\section*{On-resistance limit of a vertical drift layer with $\alpha = A E^{n}$}

\subsection*{1. Model and conventions}

An n-type drift layer lies at $x>0$. Its blocking junction is at $x=0$, and the heavily doped p-side takes up no voltage. All donors are ionised, so the donor density $N$ is also the electron density in the on-state. $E(x)\ge 0$ is the magnitude of the field, $\varepsilon$ the absolute permittivity, $q>0$ the elementary charge.

The depleted part is $0\le x\le W$, free of mobile charge. Poisson's equation reads
\begin{equation}
\frac{dE}{dx}=-\frac{qN}{\varepsilon},\qquad E(W)=0 .
\label{eq:poisson}
\end{equation}
The effective ionisation coefficient is $\alpha=AE^{n}$ with $n>1$. Avalanche breakdown is the state with
\begin{equation}
\int_0^W A\,E^{n}\,dx=1 .
\label{eq:ion}
\end{equation}
The breakdown voltage $V_B$ is the total potential drop across the depleted layer in this state:
\begin{equation}
V_B=\int_0^W E\,dx .
\label{eq:vdef}
\end{equation}

\emph{Thickness.} A layer of thickness $d$ is of non-punch-through type if $d\ge W$ at breakdown. Its specific on-resistance (resistance times area, uniform vertical current, mobility $\mu$) is $d/(q\mu N)$. For $d\ge W$ the breakdown voltage does not depend on $d$, whereas the resistance grows with $d$. The optimal non-punch-through thickness is therefore $d=W$, and
\begin{equation}
R=\frac{W}{q\mu N}.
\label{eq:rdef}
\end{equation}

\emph{Claim.} At constant $\mu$, $\varepsilon$, $A$ and $n$,
\begin{equation}
V_B\propto N^{-(n-1)/(n+1)},\qquad R\propto V_B^{(2n+1)/(n-1)} .
\label{eq:claim}
\end{equation}

\subsection*{2. Route A: solve for the field and integrate}

\emph{Field.} With uniform $N$, equation \eqref{eq:poisson} gives a triangle:
\begin{equation}
E(x)=E_m\left(1-\frac{x}{W}\right),\qquad E_m=\frac{qNW}{\varepsilon}.
\label{eq:tri}
\end{equation}

\emph{Breakdown.} Insert this in \eqref{eq:ion} and put $u=x/W$:
\begin{equation}
A E_m^{n} W\int_0^1(1-u)^n\,du=\frac{A E_m^{n} W}{n+1}=1 .
\label{eq:bd}
\end{equation}
Replace $W$ by $\varepsilon E_m/(qN)$:
\begin{equation}
E_m=\left[\frac{(n+1)\,qN}{A\,\varepsilon}\right]^{1/(n+1)} .
\label{eq:emn}
\end{equation}

\emph{Voltage.} The area of the triangle is $V_B=E_mW/2=\varepsilon E_m^2/(2qN)$. With \eqref{eq:emn},
\begin{equation}
V_B=\frac12\left(\frac{n+1}{A}\right)^{2/(n+1)}\left(\frac{\varepsilon}{qN}\right)^{(n-1)/(n+1)} .
\label{eq:vn}
\end{equation}
This is the first half of the claim.

\emph{Resistance.} Express everything through $V_B$. From $W=2V_B/E_m$ and \eqref{eq:bd},
\begin{equation}
E_m=\left(\frac{n+1}{2A V_B}\right)^{1/(n-1)} .
\label{eq:emv}
\end{equation}
From \eqref{eq:tri}, $qN=\varepsilon E_m/W$, so that
\begin{equation}
R=\frac{W^2}{\varepsilon\mu E_m}=\frac{4V_B^2}{\varepsilon\mu E_m^3} .
\label{eq:rv}
\end{equation}
Insert \eqref{eq:emv}:
\begin{equation}
R=\frac{4}{\varepsilon\mu}\left(\frac{2A}{n+1}\right)^{3/(n-1)}V_B^{\,2+3/(n-1)} .
\label{eq:rfinal}
\end{equation}
Since $2+3/(n-1)=(2n+1)/(n-1)$, the second half follows.

\emph{Reading the exponent.} The 2 comes from \eqref{eq:rv} at fixed peak field. The addition $3/(n-1)$ comes from the fall of the peak field, $E_m\propto V_B^{-1/(n-1)}$, which enters as a cube. As $n\to\infty$ the exponent tends to 2.

\emph{Worked case: a model layer from 1000 V to 10000 V.} The parameters are assumed and belong to a model semiconductor: $n=$ 7, relative permittivity 10, mobility 900 cm$^2$/(V\,s), and an ionisation coefficient $\alpha_r=$ 0.2 $\mu$m$^{-1}$ at the field $E_r=$ 250 V/$\mu$m. Then $A=\alpha_r/E_r^{\,n}$, and \eqref{eq:emv} becomes
\begin{equation}
\frac{E_m}{E_r}=\left[\frac{(n+1)E_r}{2\alpha_r V_B}\right]^{1/(n-1)} .
\label{eq:emscaled}
\end{equation}
Next come $W=2V_B/E_m$, $N=\varepsilon E_m/(qW)$ and $R=W/(q\mu N)$.

\begin{center}
\begin{tabular}{lllll}
$V_B$ (V) & $E_m$ (V/$\mu$m) & $W$ ($\mu$m) & $N$ (cm$^{-3}$) & $R$ ($\Omega$\,mm$^2$)\\
\hline
1000 & 327 & 6.12 & 2.95 × 10¹⁶ & 0.0144\\
3000 & 272 & 22.0 & 6.83 × 10¹⁵ & 0.224\\
10000 & 223 & 89.8 & 1.37 × 10¹⁵ & 4.54
\end{tabular}
\end{center}

For this $n$ the laws are $V_B\propto N^{-3/4}$ and $R\propto V_B^{5/2}$.

\subsection*{3. Route B: map one breakdown state onto all others}

This route neither solves for the field nor evaluates the ionisation integral. It uses a change of scale that leaves \eqref{eq:poisson} and \eqref{eq:ion} intact.

\emph{The map.} Let $E(x)$, $N$, $W$ be a breakdown state. For any $\lambda>0$ define
\begin{equation}
\tilde x=\lambda x,\quad \tilde W=\lambda W,\quad
\tilde E(\tilde x)=\lambda^{-1/n}E(x),\quad
\tilde N=\lambda^{-1-1/n}N .
\label{eq:map}
\end{equation}

\emph{Poisson's equation holds.}
\begin{equation}
\frac{d\tilde E}{d\tilde x}=\lambda^{-1/n-1}\frac{dE}{dx}=-\frac{q\tilde N}{\varepsilon},
\qquad \tilde E(\tilde W)=0 .
\end{equation}

\emph{The breakdown condition holds.}
\begin{equation}
\int_0^{\tilde W}A\tilde E^{n}\,d\tilde x
=\int_0^{W}A\,\lambda^{-1}E^{n}\,\lambda\,dx=1 .
\end{equation}
The new state is thus also at breakdown.

\emph{The map reaches every layer.} As $\lambda$ runs from 0 to $\infty$, $\tilde N$ takes each positive value once. It remains to show that each $N$ has one breakdown state. By \eqref{eq:poisson}, the field at a given distance from the depletion edge is fixed by $N$. Widening the depleted region keeps this part of the field and adds a part with higher field at the junction. The integral in \eqref{eq:ion} therefore rises steadily with $W$, from zero and without bound, and equals one at a single $W$. The states produced by the map are all the breakdown states.

\emph{Voltage and resistance.} From \eqref{eq:vdef} and \eqref{eq:rdef},
\begin{equation}
\tilde V_B=\lambda^{1-1/n}\,V_B,\qquad
\tilde R=\frac{\tilde W}{q\mu\tilde N}=\lambda^{2+1/n}R .
\label{eq:vrscale}
\end{equation}

\emph{Eliminate $\lambda$.} From $\tilde N/N=\lambda^{-(n+1)/n}$ and $\tilde V_B/V_B=\lambda^{(n-1)/n}$,
\begin{equation}
\frac{\tilde V_B}{V_B}=\left(\frac{\tilde N}{N}\right)^{-(n-1)/(n+1)} .
\end{equation}
For $n>1$ the voltage ratio can be solved for $\lambda$, which gives
\begin{equation}
\frac{\tilde R}{R}=\lambda^{(2n+1)/n}
=\left(\frac{\tilde V_B}{V_B}\right)^{(2n+1)/(n-1)} .
\end{equation}
Both halves of \eqref{eq:claim} are recovered. At $n=1$ the map leaves $V_B$ unchanged, so all dopings share one breakdown voltage and $R$ is no function of $V_B$.

\emph{Same model layer.} Going from 1000 V to 10000 V takes $\lambda=(\tilde V_B/V_B)^{n/(n-1)}=$ 14.7. The layer becomes thicker by this factor, and its resistance rises by the factor 316. The first and last rows of the table have the resistance ratio 316.

\emph{Graded doping.} Let the donor density be $N\,g(x/W)$ with a fixed positive shape $g$. The map scales the density at corresponding points by $\lambda^{-1-1/n}$, so Poisson's equation and the breakdown condition again hold. The field is $qNW/\varepsilon$ times a fixed function of $x/W$, and the ionisation integral is a constant times $N^nW^{n+1}$. Each $N$ again has one breakdown width. The resistance $\int_0^W dx/(q\mu N g)$ scales as in \eqref{eq:vrscale}. The exponents in \eqref{eq:claim} are the same for each shape $g$; the prefactors depend on $g$.

\subsection*{4. If punch-through is allowed}

Let a uniformly doped layer of thickness $d$ end on a heavily doped contact while the field there is still $\eta E_m$, with $0\le\eta<1$. The field falls linearly from $E_m$ to $\eta E_m$, and
\begin{equation}
\frac{AE_m^n d}{n+1}\,\frac{1-\eta^{n+1}}{1-\eta}=1,\quad
V_B=\frac{E_m d\,(1+\eta)}{2},\quad
R=\frac{d^2}{\varepsilon\mu E_m(1-\eta)} .
\label{eq:pt}
\end{equation}
Eliminate $d$ and $E_m$ at fixed $V_B$ and divide by the value at $\eta=0$:
\begin{equation}
\frac{R(\eta)}{R(0)}=\frac{1}{(1+\eta)^2(1-\eta)}
\left(\frac{1-\eta^{n+1}}{1-\eta^2}\right)^{3/(n-1)} .
\label{eq:ptratio}
\end{equation}
The ratio contains no voltage. Each fixed $\eta$ thus has the exponent $(2n+1)/(n-1)$, and so does the layer with the best $\eta$.

At $\eta=0$ the ratio is 1 with slope $-1$, and it diverges as $\eta\to1$. Its minimum lies between these ends and below 1. For the assumed $n=$ 7 the minimum is at $\eta=$ 0.250, where the ratio is 0.881. The word ``optimal'' in Section 1 thus refers to non-punch-through layers; lifting that restriction lowers the prefactor and keeps the power law.

$\eta$, the ratio of contact field to peak field, is varied in the figure, which shows $R(\eta)/R(0)$ from \eqref{eq:ptratio} at fixed $V_B$ and $n=$ 7. The curve falls to its minimum at $\eta=$ 0.250, returns to 1 near $\eta=$ 0.48 and lies above the non-punch-through value beyond that point.

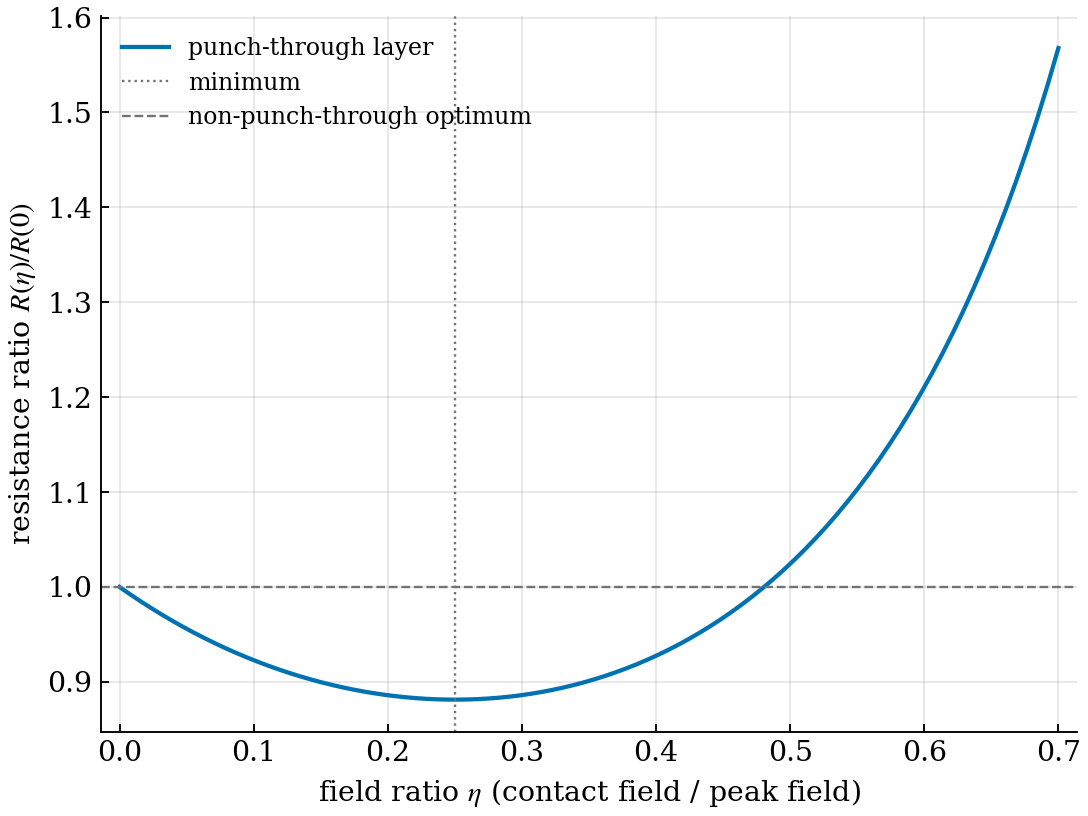

\subsection*{5. What each route assumes}

\emph{Both routes.}
\begin{itemize}
\item The field depends on depth alone, the p-side takes up no voltage, and all donors are ionised.
\item $A$, $n$, $\varepsilon$ and $\mu$ are the same for all layers compared, and $\alpha$ depends on the local field alone.
\item $R$ contains the drift layer alone, with uniform vertical current through its full thickness.
\item One effective coefficient stands for both carriers. This follows if the hole and electron coefficients have a constant ratio $k=\alpha_h/\alpha_e\neq1$. Electrons drift towards $+x$ here, and the two-carrier avalanche condition is
\begin{equation}
\int_0^W\alpha_e\exp\left[-\int_0^x(\alpha_e-\alpha_h)\,dx'\right]dx=1 .
\end{equation}
With $\theta=\int_0^x\alpha_e\,dx'$ and its end value $\Theta$ at $x=W$, this reads
\begin{equation}
\int_0^{\Theta}e^{-(1-k)\theta}\,d\theta=\frac{1-e^{-(1-k)\Theta}}{1-k}=1
\quad\Rightarrow\quad \Theta=\frac{\ln k}{k-1} .
\end{equation}
Hence $\alpha=\alpha_e\,(k-1)/\ln k$ satisfies \eqref{eq:ion}. If $\alpha_e\propto E^n$, then $\alpha\propto E^n$ with the same $n$.
\end{itemize}

\emph{Route A.} It needs an explicit field, here the triangle of uniform doping. In return it yields the prefactors in \eqref{eq:vn} and \eqref{eq:rfinal}.

\emph{Route B.} It needs the power-law form of $\alpha$, a common shape of the doping profile, and one breakdown state for each $N$. It yields ratios between layers; a prefactor requires one solved layer. Uniform doping is not needed.

\emph{Where constant mobility enters.} It enters through $R$ alone, so the law for $V_B(N)$ does not depend on it. If instead $\mu\propto N^{-m}$, the factor $1/\mu\propto N^{m}\propto V_B^{-m(n+1)/(n-1)}$ multiplies the former result, and
\begin{equation}
R\propto V_B^{\,[\,2n+1-m(n+1)\,]/(n-1)} .
\end{equation}
Setting $m=0$ restores \eqref{eq:claim}.